# Pendry's bound when a capacitor interrupts the line

A single one-way channel fed at temperature $T$ carries at most the heat flow

$$Q_0=\frac{\pi k_B^2T^2}{12\hbar},$$

and the entropy flow $\dot S$ that accompanies any heat flow $Q$ obeys

$$\dot S\le \dot S_{\max}(Q)=\sqrt{\frac{\pi k_B^2 Q}{3\hbar}} .$$

A thermal gapless mode with unit transmission reaches both limits. This page drops the assumption of **unit transmission**. The example is a superconducting aluminium coplanar line with a series capacitor, fed by a source at 20 mK.

## Conventions and model

- $\omega>0$ is the angular frequency, $x=\hbar\omega/k_BT$, and $n$ is the mean number of quanta in a mode. Energy is counted from the ground state.
- The line has one propagating mode, without loss, with a real impedance $Z_0$ independent of frequency. Its band runs from $\omega=0$ without an upper edge.
- The source is matched to the line and fills the incoming mode thermally, with $n=1/(e^x-1)$. The receiver is matched too and emits no quanta.
- $Q$ and $\dot S$ belong to the stream that travels towards the receiver, behind the capacitor.

## Where the assumption enters

Modes in an interval $dk$ carry quanta at the rate $v_g n\,dk/2\pi$. Since $v_g\,dk=d\omega$, the group velocity cancels. The same expressions therefore hold for a phonon channel and for the microwave photons of the line:

$$Q=\int_0^\infty\frac{d\omega}{2\pi}\,\hbar\omega\, n,\qquad
\dot S=k_B\int_0^\infty\frac{d\omega}{2\pi}\,s(n),$$

$$s(n)=\ln(1+n)+n\ln\!\left(1+\frac1n\right).$$

Here $s(n)$ is the largest entropy, in units of $k_B$, of a mode with mean number $n$. The entropy of many modes is at most the sum of their separate entropies, so for a general state the second integral is an upper limit. For independent thermal modes it is the entropy flow itself.

For a thermal stream the two integrals are

$$\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{\pi^2}{6},\qquad \int_0^\infty s\,dx=\frac{\pi^2}{3}.$$

They give $Q_0$ above and $\dot S_0=\pi k_B^2T/(6\hbar)$.

The entropy bound follows from concavity. We have $s'(n)=\ln(1+1/n)$ and $s''(n)=-1/[n(1+n)]<0$, so $s$ lies below each of its tangents. Take the tangent at the thermal occupation $n_\theta$ of a trial temperature $\theta$, where the slope is $\hbar\omega/k_B\theta$. Integration over frequency gives

$$\dot S\le \dot S_0(\theta)+\frac{Q-Q_0(\theta)}{\theta}.$$

Choosing $\theta$ such that $Q_0(\theta)=Q$ removes the last term and leaves $\dot S_{\max}(Q)$.

Unit transmission is not needed for this inequality. It enters when equality is claimed: equality requires $n=n_\theta$ at every frequency, and a transmission that depends on frequency changes the occupation.

## Transmission of the capacitor

With time dependence $e^{i\omega t}$, let a wave of unit voltage amplitude meet a series capacitance $C$. The current is the same on both sides, so $1-r=t$. The voltage drop across the capacitor gives $1+r-t=t/(i\omega C Z_0)$. Eliminating $r$,

$$t=\frac{i\omega\tau}{1+i\omega\tau},\qquad |t|^2=\frac{\omega^2\tau^2}{1+\omega^2\tau^2},\qquad \tau=2Z_0C .$$

The capacitor mixes a thermal input linearly with the vacuum from the receiver. The transmitted mode is then Gaussian, with zero mean and no preferred phase. It is therefore a thermal state of that mode, with mean number $|t|^2n$ and entropy $k_B\,s(|t|^2n)$.

## First correction

Define

$$a=\frac{\hbar}{k_BT\,\tau},\qquad x=ay .$$

Then $|t|^2=y^2/(1+y^2)$, and small $a$ means that the capacitor blocks frequencies far below $k_BT/\hbar$.

**Heat.** The missing part of the dimensionless heat integral is

$$J_Q=a\int_0^\infty\frac{dy}{1+y^2}\,\frac{ay}{e^{ay}-1}.$$

The last factor lies below 1 and tends to 1 as $a\to0$. By dominated convergence $J_Q\to \pi a/2$ to first order.

**Entropy.** The missing part is $J_S=a\int_0^\infty[s(n)-s(|t|^2n)]\,dy$. Since $\ln(1+1/m)<1/m$,

$$s(n)-s(|t|^2n)=\int_{|t|^2n}^{n}\ln\!\left(1+\frac1m\right)dm<\ln\frac{1}{|t|^2}=\ln\!\left(1+\frac1{y^2}\right).$$

At fixed $y$ both integration limits grow without bound as $a\to0$, and the two sides become equal. An antiderivative of the right-hand side is $y\ln(1+1/y^2)+2\arctan y$, so its integral over all $y>0$ is $\pi$. Hence $J_S\to\pi a$ to first order.

Dividing by $\pi^2/6$ and $\pi^2/3$ gives the same relative loss for both flows:

$$\frac{Q}{Q_0}=1-\frac{3a}{\pi}+\dots,\qquad \frac{\dot S}{\dot S_0}=1-\frac{3a}{\pi}+\dots$$

In absolute terms,

$$Q_0-Q\simeq\frac{k_BT}{4\tau},\qquad \dot S_0-\dot S\simeq\frac{k_B}{2\tau}.$$

Neither leading loss contains $\hbar$, and the entropy loss does not depend on temperature.

The bound itself moves as well, because less heat arrives. Since $\dot S_{\max}\propto\sqrt Q$, it falls by the fraction $3a/(2\pi)$, half the fractional loss of entropy. What remains is the distance from the bound:

$$\boxed{\;\frac{\dot S}{\dot S_{\max}(Q)}=1-\frac{3a}{2\pi}+\dots=1-\frac{3\hbar}{4\pi Z_0C\,k_BT}+\dots\;}$$

## Size in the aluminium line

Take an assumed impedance $Z_0$ of 50 Ω and an assumed series capacitance $C$ of 50 pF. Then $\tau$ is 5.00 ns and $a$ is 0.0764.

With unit transmission the line would carry 1.89 × 10⁻¹⁶ W and 1.89 × 10⁻¹⁴ W/K. The leading losses are 1.38 × 10⁻¹⁷ W and 1.38 × 10⁻¹⁵ W/K. The table compares the first correction with numerical integration of the full expressions.

| Relative deficit | First correction (%) | Full integrals (%) |
|---|---:|---:|
| heat flow, against $Q_0$ | 7.29 | 6.61 |
| entropy flow, against $\dot S_0$ | 7.29 | 6.59 |
| entropy flow, against $\dot S_{\max}(Q)$ | 3.65 | 3.34 |

In the first two rows the first correction exceeds the full loss. This follows from the two inequalities used above, which hold for every $a>0$:

$$1-\frac{Q}{Q_0}<\frac{3a}{\pi},\qquad 1-\frac{\dot S}{\dot S_0}<\frac{3a}{\pi}.$$

They also give a design rule. To keep both losses below a fraction $\delta$, it is sufficient to choose

$$C\ge\frac{3\hbar}{2\pi\delta Z_0k_BT}.$$

For $\delta$ equal to 1 % at 20 mK, this capacitance is 365 pF in the model line. At fixed $\delta$ and $Z_0$ it doubles when the source temperature is halved.

The first correction is compared with the full integrals as the series capacitance $C$ varies, for the heat deficit against $Q_0$ and the entropy deficit against $\dot S_{\max}(Q)$, with $T$ fixed at 20 mK and $Z_0$ at 50 Ω. In both cases the first correction lies above the full result at small $C$, and the two draw together as $C$ grows and the deficits shrink.

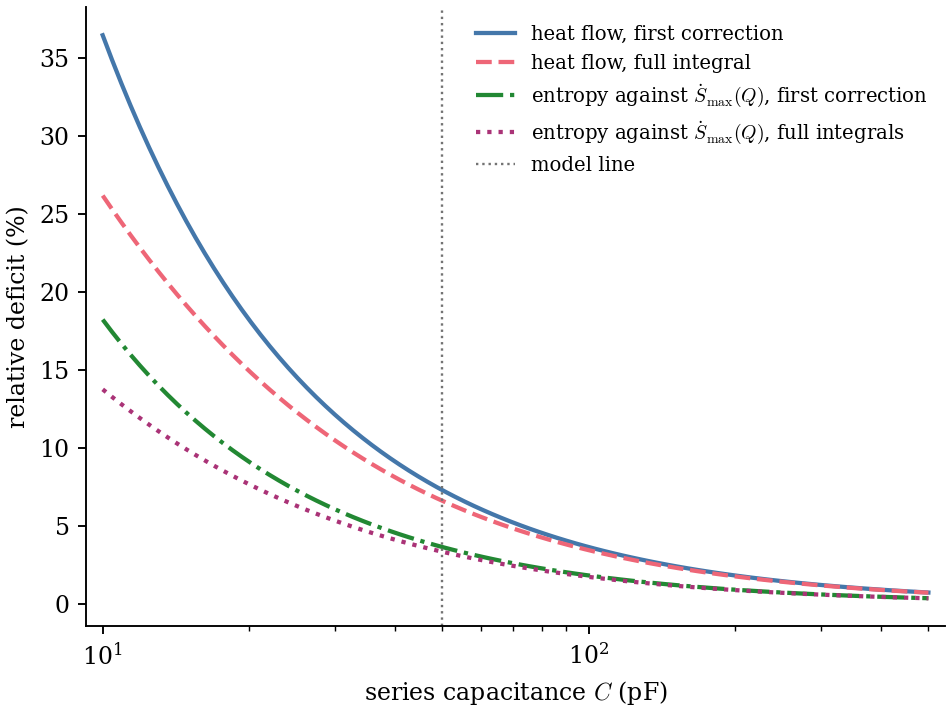

